CHARGE PUMPED BY A TRAP PER ROW ACTIVATION: LIMITS AND SCALING

Student: A trap fills with probability 1 − a while the row is open and empties with probability 1 − b while it is closed. Why is the transfer per activation not simply (1 − a)(1 − b)?

Lecturer: That product describes a trap that is empty at every opening. An electron that survives the closed phase is still there at the next opening, and it can leave later. Let me fix the model first.

The trap holds zero or one electron. While the row is open, for a time t_on, an empty trap captures at the constant rate 1/τc and a full one keeps its electron. While the row is closed, for a time t_off, a full trap emits at the constant rate 1/τe and an empty one stays empty. Switching takes no time, and every emitted electron reaches the storage node of the neighbouring cell. I write

x = t_on/τc,  y = t_off/τe,  a = exp(−x),  b = exp(−y).

Student: And the steady state?

Lecturer: Let F be the mean occupancy at the end of the open phase. The closed phase reduces it to bF. The next open phase multiplies the empty probability 1 − bF by a, so periodicity demands

1 − F = a(1 − bF),  hence  F = (1 − a)/(1 − ab).

The mean number of electrons emitted per cycle is N = F − bF:

N = (1 − a)(1 − b)/(1 − ab).

The pumped charge has magnitude Q = qN, where q is the elementary charge; its sign is negative. The denominator is what your product lacks.

1. DIMENSIONAL ANALYSIS

Student: Could dimensional analysis have told us this much?

Lecturer: Part of it. The six quantities Q, q, t_on, t_off, τc and τe involve two independent dimensions, charge and time. That leaves four dimensionless groups: Q/q, t_on/τc, t_off/τe and τc/τe.

Student: But your N has no τc/τe in it.

Lecturer: The dynamics remove it. Each phase has one active process, so its survival factor depends on its own duration divided by its own time constant. The two phases meet through the occupancy, which is a pure number. Hence Q/q = N(x, y).

A second form makes the limits easy. Since 1 − ab = (1 − a) + a(1 − b),

1/N = 1/(1 − b) + a/(1 − a) = 1 + 1/(exp(x) − 1) + 1/(exp(y) − 1).

With 1/(exp(x) − 1) = ½ coth(x/2) − ½ this becomes

1/N = ½ [coth(x/2) + coth(y/2)].

The two phases add like resistances in series, and N is symmetric in x and y.

2. SMALL AND LARGE REGIMES

Student: Take a slow trap, then. With x and y both small, my product gives xy. What does yours give?

Lecturer: Use ½ coth(x/2) = 1/x + x/12 − …, and the same for y:

1/N = (x + y)/(xy) + (x + y)/12 − …

N = [xy/(x + y)] (1 − xy/12 + …).

Your product is smaller than the leading term by the factor x + y. The relative correction is of second order in the common size of x and y; the first-order term cancels.

Student: What if capture alone is slow?

Lecturer: Hold y fixed and let x go to zero. Then 1/N = 1/x + ½ coth(y/2) + …, so

N = x [1 − (x/2) coth(y/2) + …].

The condition is (x/2) coth(y/2) ≪ 1. If y is small too, coth(y/2) ≈ 2/y and the condition becomes x ≪ y. A small x alone does not suffice.

Student: And fast capture?

Lecturer: Hold y fixed and let x grow. Then a goes to zero, and expanding in a gives

N = (1 − b) [1 − a(1 − b) + …].

The approach to the plateau 1 − b is exponential in t_on/τc. Exchanging x with y and a with b gives the two emission regimes:

small y:  N = y [1 − (y/2) coth(x/2) + …]
large y:  N = (1 − a) [1 − b(1 − a) + …]

If both x and y are large, N = 1 − a − b + …, and the trap moves nearly one electron per activation.

3. WHERE THE CROSSOVERS LIE

Student: "Small" and "large" compared with what? I would have put the boundary at t_on = τc.

Lecturer: It depends on the other phase. At fixed y the small-x line N = x meets the plateau N = 1 − b at

x = 1 − b,  that is  t_on = τc(1 − b).

A second marker is the point where N reaches half its plateau. Setting 1/N = 2/(1 − b) gives a/(1 − a) = 1/(1 − b), so a = 1/(2 − b) and

x_half = ln(2 − b).

For fast emission, b → 0, the lines meet at x = 1 and the half point is ln 2. For slow emission, b → 1, both markers approach y. The boundary then moves to t_on/τc = t_off/τe, far below t_on = τc. For the closed time, the markers are y = 1 − a and y_half = ln(2 − a).

How far can the open time grow before N leaves the line N = x and levels off? The figure shows N against x with y held at 3, 0.500 and 0.0150, and a point on each curve marks half its plateau. From the largest y to the smallest, this point moves from x = 0.668 down to x = 0.0148, and the plateau sinks with it.

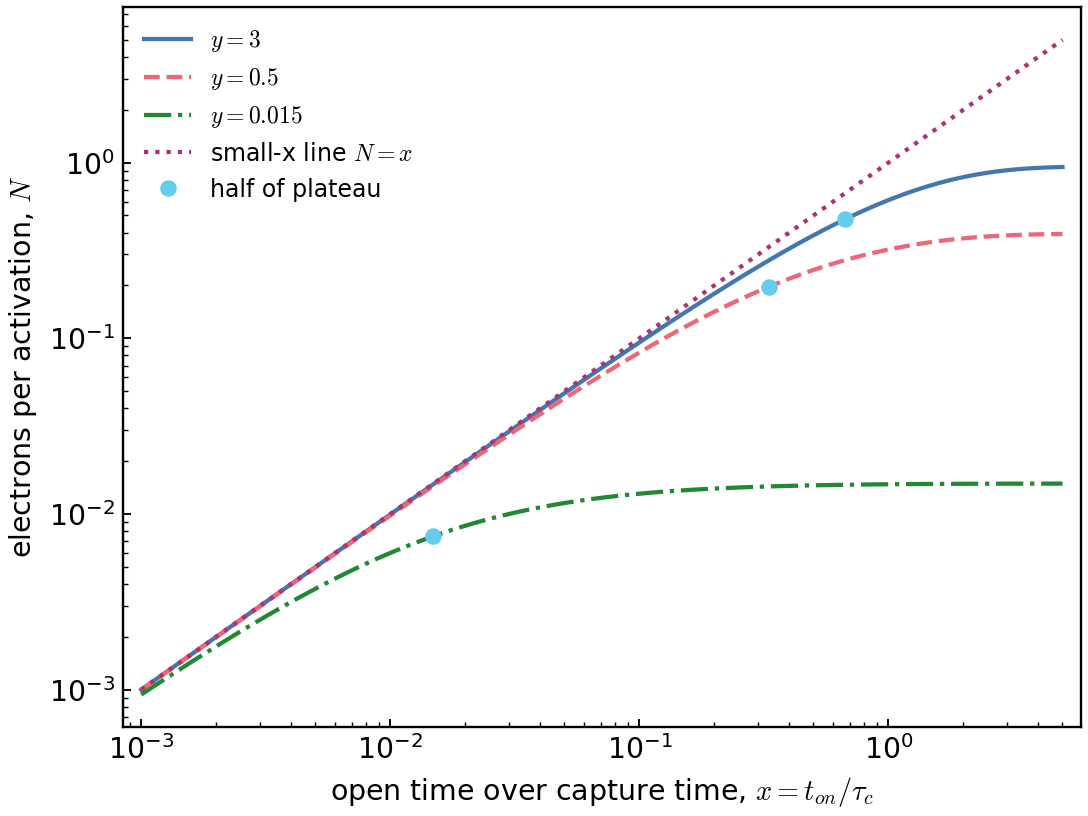

Student: Is there a crossover when both phases change together?

Lecturer: Along x = y the formula reduces to N = tanh(x/2). Its small-x line x/2 meets the plateau 1 at x = 2.

The line x = y also separates the limiting processes. In the slow corner, N tends to x for x ≪ y and to y for y ≪ x. In the fast corner, the shortfall a + b is dominated by the process with the smaller argument once x and y differ by much more than 1.

4. NUMBERS FOR A GIVEN ROW CYCLE

Student: Put in the cycle: 35 ns open and 15 ns closed.

Lecturer: The line x = y then lies at τc/τe = t_on/t_off = 2.33. For the traps I assume four pairs of time constants. They belong to a model, not to a measured device.

Trap | assumed τc (ns) | assumed τe (ns) | x | y
A | 1000 | 1000 | 0.0350 | 0.0150
B | 1000 | 30 | 0.0350 | 0.500
C | 20 | 30 | 1.75 | 0.500
D | 5 | 5 | 7 | 3

Trap | leading term | with correction | full N
A | xy/(x + y) = 0.01050 | 0.01050 | 0.01050
B | x = 0.03500 | 0.03250 | 0.03266
C | 1 − b = 0.3935 | 0.3666 | 0.3634
D | 1 | 0.9493 | 0.9494

In all four rows the corrected form agrees with the full N to within one percent.

Student: Trap C has y below 1. Why use the large-x form there?

Lecturer: Because that form expands in a at fixed b, and it makes no demand on y. The markers for trap C confirm the choice. With the closed time fixed, half the plateau is reached at t_on = 6.64 ns, and the cycle stays open longer than that. With the open time fixed, the half point is t_off = 18.1 ns, and the cycle is closed for less than that. So capture is on its plateau side and emission is on its rising side.

Student: Can you attach a number to "side"?

Lecturer: Use the local exponent, the relative change of N per relative change of a duration. Differentiating 1/N gives

∂ln N/∂ln t_on = xN/[4 sinh²(x/2)],
∂ln N/∂ln t_off = yN/[4 sinh²(y/2)].

Both are positive, so lengthening either phase raises N. For trap C they are 0.162 and 0.712. The closed time is the stronger lever.

5. PER ACTIVATION OR PER SECOND

Student: Then longer cycles must be worse for the neighbour.

Lecturer: Per activation, yes. Per unit time, look again. Stretch both phases by a common factor s, with the time constants fixed:

N(sx, sy)/s = 2/[s coth(sx/2) + s coth(sy/2)].

Each term in the denominator is a positive constant times z coth z, with z = sx/2 or sy/2. The derivative of z coth z is (½ sinh 2z − z)/sinh² z, which is positive for z > 0. The transfer per unit time therefore falls as the cycle is stretched. Its upper limit, reached as s → 0, follows from the slow-corner formula:

rate = [xy/(x + y)]/(t_on + t_off).

For trap C the given cycle delivers 0.934 of that limiting rate.

Student: And if I stretch the open time alone?

Lecturer: N stays below 1 − b, so the rate stays below (1 − b)/(t_on + t_off) and tends to zero for long t_on. For trap C, an unlimited open time would multiply the transfer per activation by 1.08.

6. THE START-UP AND A DISTURBANCE COUNT

Student: One more objection. A slow trap needs many cycles to reach the steady state. Doesn't that spoil the count?

Lecturer: Start with an empty trap. The deviation from the steady state shrinks by the factor ab per cycle, so the occupancy at the end of the nth open phase is F[1 − (ab)ⁿ]. Summing the emission over M cycles gives

total = MN − bF(1 − F)[1 − (ab)^M].

Since F(1 − F) ≤ 1/4 and b < 1, the start-up costs less than a quarter of an electron in total, however slow the trap is.

Student: So how many activations does a failure take?

Lecturer: Assume that the neighbouring cell fails after gaining 6000 electrons, that one trap supplies them all, and that the time constants do not change as the cell charges. In the steady state the mean transfer reaches this threshold after nfail/N activations, where nfail is the assumed number:

Trap | Q per activation (C) | activations | time at the given cycle (ms)
A | 1.68 × 10⁻²¹ | 5.71 × 10⁵ | 28.6
B | 5.23 × 10⁻²¹ | 1.84 × 10⁵ | 9.18
C | 5.82 × 10⁻²⁰ | 1.65 × 10⁴ | 0.826
D | 1.52 × 10⁻¹⁹ | 6320 | 0.316

The start-up adds less than 1/(4N) activations, which for trap C is 0.688.

Student: Then which time constant should I reduce the disturbance with?

Lecturer: Lengthen the one that belongs to the smaller of x and y. The function u/[4 sinh²(u/2)] falls as u grows, so the smaller argument has the larger local exponent. For traps A, C and D that is the emission time; for trap B it is the capture time.